Statement. A logic cell holds an n stack and a p stack side by side, each made of N gate-all-around sheets of width W and thickness T. If the cell height is cut by D, and the cut is shared equally by the n and p sheets, then holding the drive of each stack by keeping its effective width requires

N′ = ⌈N(W + T)/(W + T − D/2)⌉   (1)

sheets, for 0 ≤ D < 2W. The brackets mean "rounded up": ⌈x⌉ is the smallest integer not less than x. A prime marks a quantity after the cut. Comments 1 to 6 derive (1) from five premises, A to E. Comments 7 to 10 draw its consequences and alter the premises, and comment 11 puts in numbers.

1. At "cell height"

Three perpendicular directions are needed. The current flows along y, in the wafer plane. The sheet width W is measured along x, also in the wafer plane. The sheets are piled along z, normal to the wafer, and the thickness T is measured along z.

The cell height H is a length along x. It therefore competes with W for room, whereas an added sheet extends the stack along z and uses none of H. A cell of n_t wiring tracks at metal pitch p_M has H = n_t p_M, so a one-track cut at fixed pitch means D = p_M.

Premise A (height budget). The cell height is

H = W_n + W_p + S,   (2)

where W_n and W_p are the widths of the n and p sheets. The length S collects the space between the two stacks and the margins to the two cell boundaries, and it keeps its value in the cut.

Write (2) before and after the cut and subtract. With H′ = H − D, the fixed length S drops out:

D = d_n + d_p,   (3)

where d_n = W_n − W_n′ and d_p = W_p − W_p′ are the widths that the two stacks give up. The whole cut is thus taken from the sheets.

2. At "shared equally"

Premise B (symmetry). The stacks start with the same width, W_n = W_p = W, and give up the same amount, d_n = d_p = d.

Equation (3) then gives d = D/2, and the new width is

W′ = W − D/2.   (4)

A sheet needs a positive width, which is the origin of the condition D < 2W. Since H = 2W + S, the fraction of its width that a sheet loses is

(W − W′)/W = D/(2W) = (D/H)[1 + S/(2W)].   (5)

For S > 0 the bracket exceeds 1, so the sheets shrink by a larger fraction than the cell does.

3. At "drive"

To turn a statement about current into one about lengths, the current must be shown to be proportional to a length. Voltages, charges and currents are taken as magnitudes, so that one set of equations serves both polarities.

Premise C (sheet model). A sheet has a rectangular cross-section, gated on all four faces over a length L. Its perimeter is

P = 2(W + T).   (6)

The mobile charge lies on the faces, and the corners add no charge of their own. At a position y where the channel potential is V, measured from the source, the charge per unit area on each face is C(V_o − V). Here C is the gate capacitance per unit area and V_o > 0 is the gate overdrive, the gate voltage in excess of threshold. The carriers move by drift in the field E = dV/dy with velocity

v = μE/(1 + μE/v_sat),

where μ is the mobility and v_sat the saturation velocity. The quantities C, V_o, μ and v_sat are the same on all four faces and all along the channel.

The charge per unit channel length is the perimeter times the charge per unit area. Multiplying it by the velocity gives the current of one sheet,

I₁ = P C(V_o − V) v.

In the steady state, charge conservation makes I₁ independent of y. Define the current per unit perimeter, j = I₁/P, and multiply through by the denominator of v:

j(1 + μE/v_sat) = μC(V_o − V)E.

Integrate from the source (y = 0, V = 0) to the drain (y = L, V = V_D), using E dy = dV:

j(L + μV_D/v_sat) = μC(V_o V_D − V_D²/2).

With the abbreviation V_L = v_sat L/μ this becomes

j = (μC/L)(V_o V_D − V_D²/2)/(1 + V_D/V_L).   (7)

By the quotient rule, dj/dV_D is a positive factor times V_o − V_D − V_D²/(2V_L). This expression falls from V_o at V_D = 0 and has one positive zero,

V_sat = V_L[√(1 + 2V_o/V_L) − 1].   (8)

The expression is negative at V_D = V_o, so V_sat < V_o, and the charge is positive along the whole channel for V_D ≤ V_sat. The vanishing of the derivative can also be written (V_o V_sat − V_sat²/2)/(1 + V_sat/V_L) = V_L(V_o − V_sat). Inserting this in (7) gives

j_sat = C v_sat(V_o − V_sat).   (9)

As the last part of premise C, the current follows (7) up to V_sat and stays at the value (9) for larger V_D. "Drive" means the current of a stack at stated values of V_o and V_D.

Neither W nor T appears in (7), (8) or (9). The cross-section enters I₁ = Pj through the perimeter alone, below saturation and in it.

4. At "effective width"

Premise D (parallel sheets). The sheets of a stack are identical, and each receives the full gate, source and drain voltages, with no series resistance.

By Kirchhoff's current law the sheet currents add, so the stack carries

I = N P j = j W_eff,   with W_eff = 2N(W + T).   (10)

This defines the effective width as the total gated perimeter of the stack. The stack occupies the length W of the cell height but conducts over the length W_eff. Because N is a factor of W_eff and is absent from (2), a loss in W can be repaid in N.

5. At "holding the drive"

Premise E (nothing else changes). The quantities T, L, C, μ, v_sat, V_o and V_D have the same values after the cut as before it, in the added sheets as well as in the original ones. In particular, whatever strain the sheets carry gives the same μ and the same threshold at both widths.

By (7) to (9), j is then unchanged. Let the stack have M sheets after the cut. Its drive is held when I′ ≥ I, that is, when

2M(W′ + T) j ≥ 2N(W + T) j.

For V_D > 0 the factor 2j is positive and can be divided out. Equal drive and equal effective width are therefore the same condition. Each stack is compared with itself, so the n and p stacks may have different values of j without affecting the argument.

Insert (4) and divide by W + T − D/2, which is positive for D < 2W:

M ≥ N_c,   with N_c = N(W + T)/(W + T − D/2).   (11)

The real number N_c will be called the continuous sheet count.

Two different factors of 2 occur in this step. The one in the perimeter stands on both sides and cancels. The one in D/2 comes from dividing the cut between two stacks, and it remains. A sheet loses D/2 from its top face and D/2 from its bottom face, so its perimeter falls by the full D, and P′ = P − D. In these terms (11) reads

N_c = NP/(P − D),   or   N_c − N = ND/(P − D).   (12)

The second form is a balance. The original sheets together lose the perimeter ND, and each added sheet restores P − D, because it too has the reduced width.

6. At "rounded up"

The number M is an integer, and the smallest integer that satisfies (11) is N′ = ⌈N_c⌉. This is equation (1), which now stands proved under premises A to E for 0 ≤ D < 2W.

The direction of rounding follows from the inequality. By (10) and (11), the drive with M sheets is

I′/I = M/N_c,   (13)

so any integer below N_c leaves the drive short, however near to N_c it lies. For any D > 0, equation (12) gives N_c > N, and hence N′ ≥ N + 1: under these premises even a small cut costs a whole sheet.

From N_c ≤ N′ < N_c + 1 the surplus is bounded:

1 ≤ I′/I < 1 + 1/N_c.   (14)

The effective width is thus kept constant when N_c is an integer and is exceeded otherwise. Both stacks gain the same factor N′/N_c, so the ratio of n drive to p drive is preserved.

The surplus can be exchanged for a further narrowing. Setting 2N′(W_min + T) = 2N(W + T) gives the width at which N′ sheets reproduce the original drive,

W_min = N(W + T)/N′ − T,   (15)

provided that this is positive. Since N′ ≥ N_c, it satisfies W_min ≤ W′.

The added sheets take room along z. If the sheets repeat at a fixed vertical pitch p_z, and the stack height is defined as the sheet number times p_z, that height grows by the factor N′/N.

7. At the denominator

The denominator of (11) vanishes at D = 2(W + T), but this value lies outside the range of the derivation. The width W′ reaches zero earlier, at D = 2W. Since N_c increases with D, throughout the allowed range

N ≤ N_c < N(W + T)/T.   (16)

The upper bound is the limit in which the two side faces supply the whole perimeter.

Within that range N′ is a staircase function of D. To locate its steps, solve M(W + T − D/2) ≥ N(W + T) for D. A stack of M ≥ N sheets holds the drive for cuts up to

D_M = 2(W + T)(1 − N/M).   (17)

For M > N it follows that N′ = M on the interval D_(M−1) < D ≤ D_M, as far as that interval lies below 2W. Its length is

D_M − D_(M−1) = 2(W + T)N[1/(M − 1) − 1/M] = 2(W + T)N/[M(M − 1)].   (18)

This decreases with M. Each further sheet buys less cell height than the one before it.

8. At "equally", a second time

Drop premise B, but require both stacks to have the same T, the same initial number N and the same final number M. Put a_n = W_n + T and a_p = W_p + T. The argument of comment 5, applied to each stack, gives M(a_n − d_n) ≥ Na_n and M(a_p − d_p) ≥ Na_p, or

d_n ≤ a_n(1 − N/M),   d_p ≤ a_p(1 − N/M).

Add the two inequalities and use (3). The result is D ≤ (a_n + a_p)(1 − N/M), which rearranges to

M ≥ N(a_n + a_p)/(a_n + a_p − D).   (19)

No division of the cut can go below this bound. The bound is reached when both inequalities are equalities, which means

d_n = Da_n/(a_n + a_p),   d_p = Da_p/(a_n + a_p),

provided that both new widths are positive. The best division is therefore in proportion to the perimeters.

For W_n = W_p this is the equal division, so the equal sharing of premise B minimises the continuous count that the two stacks need in common. For unequal widths, dividing the numerator and denominator of (19) by 2 shows that (11) still holds for the best division, with W read as the mean width (W_n + W_p)/2.

9. At "W + T": forksheet and complementary stacks

The T in (11) stands for the side faces. Alter premise C so that s side faces are gated, with s = 0, 1 or 2, and let each carry r times the current per unit perimeter of the top and bottom faces. The weight r ≥ 0 is taken to be unchanged by the cut. The current of a sheet is then

I₁ = j(2W + srT) = 2j(W + θ),   with θ = srT/2.

The steps of comment 5 go through with θ in place of T. For a stack that gives up the width d, with 0 < d < W,

N_c = N(W + θ)/(W + θ − d) = N[1 + d/(W + θ − d)].   (20)

The second form shows that N_c decreases as θ grows, because the side faces carry a part of the current that the cut does not touch. The largest count, NW/(W − d), belongs to θ = 0. The same count results if the current is taken proportional to the cross-sectional area WT, since the fixed T then cancels. Solving N_c ≤ M for θ shows that M > N sheets suffice when

θ ≥ Md/(M − N) − W.   (21)

Equation (11) is the case s = 2, r = 1, d = D/2 of (20). Two other layouts follow by substitution, each with r = 1 and with the same layout before and after the cut.

A forksheet cell is modelled with the n and p sheets abutting a dielectric wall from opposite sides, and with no current on the face that touches the wall. Then s = 1 and θ = T/2. The wall thickness is part of S, so d is still D/2, and

N_c = N(2W + T)/(2W + T − D),   for D < 2W.   (22)

A complementary stacked cell is modelled with gate-all-around n sheets placed above p sheets of the same width. The two tiers share one footprint, so (2) is replaced by H = W + S. At fixed S each tier gives up the whole cut, d = D, and the count per tier is

N_c = N(W + T)/(W + T − D),   for D < W.   (23)

At equal W, T and N, a cut D in the stacked cell therefore requires as many sheets per polarity as a cut 2D in the side-by-side cell.

10. At premises D and E

Return to the side-by-side gate-all-around cell, with N_c given by (11) and d = D/2.

First relax premise E. Let the cut change the current per unit perimeter to j′ = ηj, where η > 0 is a stated factor that stands for a change of strain or threshold with width. The condition of comment 5 becomes MηP′ ≥ NP, so

M ≥ N_c/η.   (24)

A chosen number M thus holds the drive as long as η ≥ N_c/M.

Next restore premise E and relax premise D by placing one lumped resistance R_x in series with the whole stack. For this step the quantity to be held is the total resistance in the limit V_D → 0. In that limit (7) gives j/V_D → μCV_o/L, so the sheets together have the resistance

R_ch = L/(μCV_o W_eff).

After the cut, with M sheets, this becomes R_ch N_c/M. If R_x is unchanged, it cancels from the comparison, and (1) stands.

Suppose instead that R_x belongs to a contact on top of the stack whose area is proportional to the sheet width and independent of the sheet number. Then R_x′ = R_x W/(W − d). With b = R_x/R_ch taken before the cut, the total resistance does not rise when

N_c/M + bW/(W − d) ≤ 1 + b.

Move the second term to the right and use W/(W − d) − 1 = d/(W − d):

N_c/M ≤ 1 − bd/(W − d).   (25)

For b < (W − d)/d the required number is N_c/[1 − bd/(W − d)], rounded up. For b ≥ (W − d)/d the right side of (25) is not positive, and no finite number of sheets suffices: the rise in contact resistance then equals or exceeds the whole original resistance of the sheets. Solved for b, (25) says that a chosen number M suffices for

b ≤ (1 − N_c/M)(W − d)/d.   (26)

11. Numerical illustration: three SiGe sheets and a one-track cut

The p stack has N = 3 SiGe sheets of width W = 30 nm, and the cell loses one track, D = 24 nm. The n stack is assumed to have the same geometry. The model further assumes a sheet thickness T = 5 nm, a vertical pitch p_z = 15 nm and an initial cell of 6 tracks.

The cell height falls from 144 nm to 120 nm, with S = 84 nm fixed. By (4) the sheet width falls to W′ = 18 nm. A cut of 16.7 % in the cell is thus a cut of 40 % in the sheet, as (5) requires. The perimeter of one sheet falls from 70 nm to 46 nm, and (12) gives

N_c = 3 × 70/46 = 4.57,   so that   N′ = 5.

To express this as a current, assume L = 20 nm, C = 0.03 F/m², μ = 100 cm²/(V s), v_sat = 1.0 × 10⁷ cm/s and V_o = 0.4 V. These are round parameters of the model, and the currents that follow are the model's and not properties of SiGe. Equations (8) and (9) give V_sat = 0.247 V and j_sat = 458 A/m. By (10), the effective widths and saturation drives are:

Before the cut, 3 sheets: W_eff = 210 nm, I = 96.3 µA.
After the cut, 3 sheets: W_eff = 138 nm, I = 63.3 µA, I′/I = 0.657.
After the cut, 4 sheets: W_eff = 184 nm, I = 84.3 µA, I′/I = 0.876.
After the cut, 5 sheets: W_eff = 230 nm, I = 105 µA, I′/I = 1.095.

The ratios do not depend on the assumed electrical parameters, because j cancels in (13). By (17), 4 sheets cover cuts up to 17.5 nm and 5 sheets cover cuts up to 28 nm, and the one-track cut lies between these limits.

The whole number of sheets N′ is compared with the continuous count N_c in the figure, as the cut D is varied at fixed N = 3, W = 30 nm and T = 5 nm. The staircase touches the curve at the limits D_M of (17), where the drive is held exactly, and lies above it in between, where rounding up leaves a surplus. The steps shorten as the cut grows, as (18) requires, and the one-track cut falls on the step N′ = 5, above N_c = 4.57.

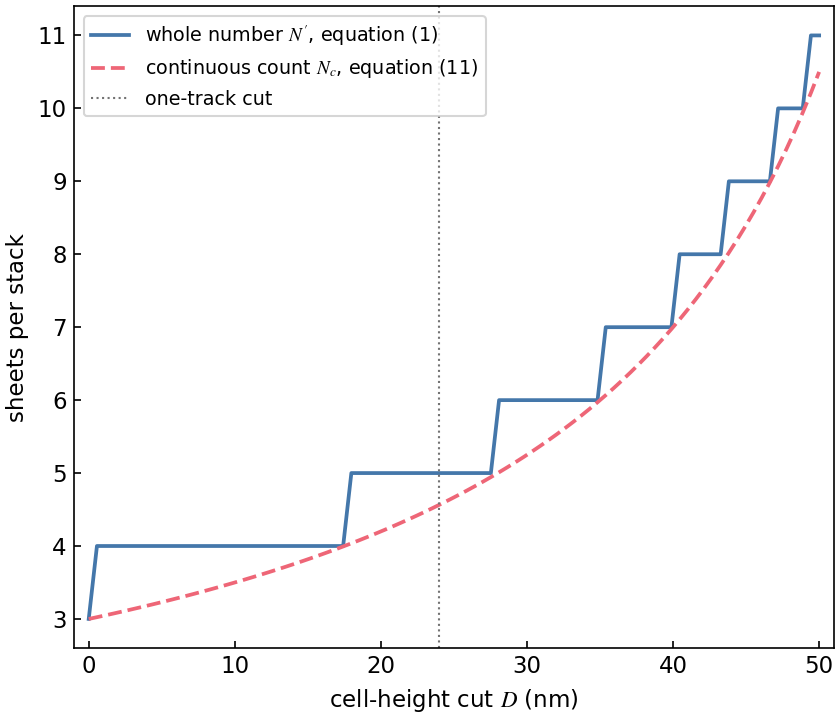

The surplus of 9.52 % can be spent in any one of three ways. By (15), the sheets can be narrowed further to 16 nm. By (24), the current per unit perimeter can fall to η = 0.913 of its former value. By (26), the low-bias resistance can be held with a top contact for which b is at most 0.130.

The integer result holds over a range of side-face contributions. At θ = 0, equation (20) gives N_c = 5, which equals N′, and by (21) one sheet fewer would need θ ≥ 18 nm. The answer is therefore 5 sheets for every θ from zero up to, but not including, that value. The forksheet cell lies in this range: (22) gives N_c = 4.76, which rounds up to 5. In the complementary stacked cell the same cut leaves a width of 6 nm, and (23) gives N_c = 9.55, or 10 sheets per tier.

In the side-by-side gate-all-around model, the one-track cut is thus repaid by going from 3 sheets of width 30 nm to 5 sheets of width 18 nm, and the stack height grows from 45 nm to 75 nm.